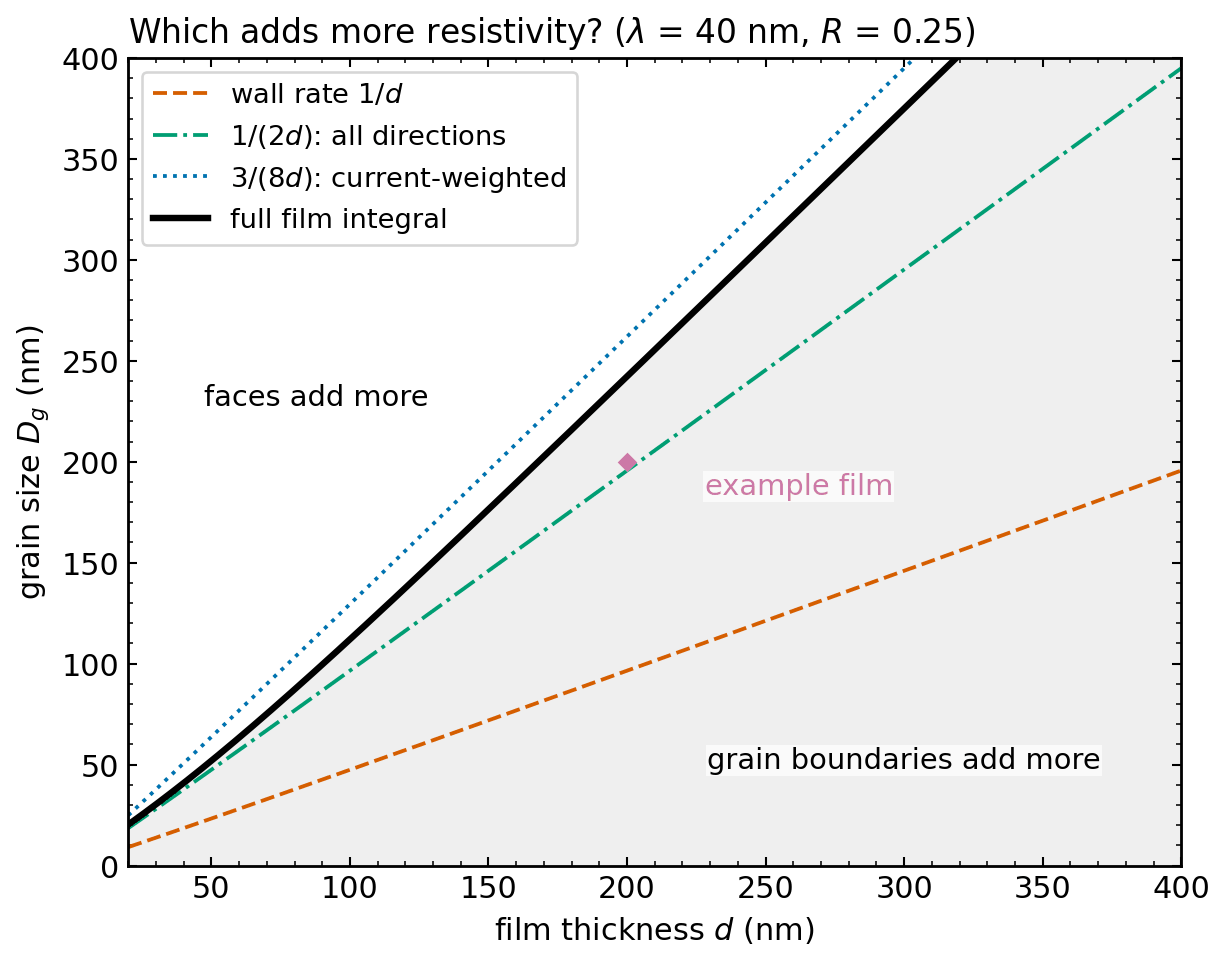

**The ruler.** Every line marks where two resistivity increases, each calculated with the other mechanism absent, are equal. One comes from grain boundaries in the Mayadas–Shatzkes model. For reflection coefficient $R$ and bulk mean free path $\lambda$, it begins as $\tfrac32\alpha$, with $\alpha=(\lambda/D_g)\,R/(1-R)$. At $R=0.25$ this is $\lambda/(2D_g)$. If the faces add $c\lambda/d$, equality requires

$$D_g\simeq\frac{d}{2c}.$$

Higher orders in $\alpha$ lower the lines by only a few nanometres. The slope of each broken line therefore reveals its $c$.

**Orange: a wall every $d$.** Setting $c=1$ gives every electron one wall collision per path length $d$, whatever its direction.

**Teal: directions.** An electron whose velocity has cosine $u$ to the film normal meets walls at a rate $u/d$ per unit path. The isotropic mean of $u$ is $1/2$, so the slope doubles.

**Blue: current.** Electrons contribute to the in-plane current in proportion to $1-u^2$, which favours those that rarely meet a face. The weighted mean of $u$ falls to $3/8$, and the slope rises by a further factor of $4/3$.

**Black: where the loss occurs.** A diffuse face emits electrons without drift, and they regain it over a depth of order $\lambda u$. Summed over directions, for a spherical Fermi surface, the missing conductance equals that of a dead layer $3\lambda/16$ thick at each face. A thick film thus conducts like bulk metal of thickness $d-3\lambda/8$, and its resistivity increase is

$$\frac{\rho}{\rho_0}-1\simeq\frac{3\lambda/8}{d-3\lambda/8},$$

where $\rho$ and $\rho_0$ are the film and bulk resistivities. This is the blue expression with $d$ replaced by $d-3\lambda/8$. The black line must therefore be the blue one moved bodily to the right. Measure the shift along the top edge, where the minor ticks are 10 nm apart, and multiply it by $8/3$: the mean free path comes back.

**The bend.** Towards the lower left, the shift shrinks. There the opposite face cuts off the region in which emitted electrons would still be recovering their drift, so each face removes less than its full dead layer. The black line consequently bends back towards the blue one. With the full shift it would run straight on and cross the teal line near $d=60$ nm; the bend keeps it above teal throughout the plot. Its closeness to teal at the lower left is numerical and does not restore the isotropic average: the current weighting still applies.

**The diamond.** Compare the example film first with the teal line, then with the black. Its position relative to each gives opposite verdicts on which mechanism adds more. For these illustrative, copper-like inputs and fully diffuse faces, knowing how often electrons hit the walls is not enough to name the larger contribution; one must also know how much current those electrons carry.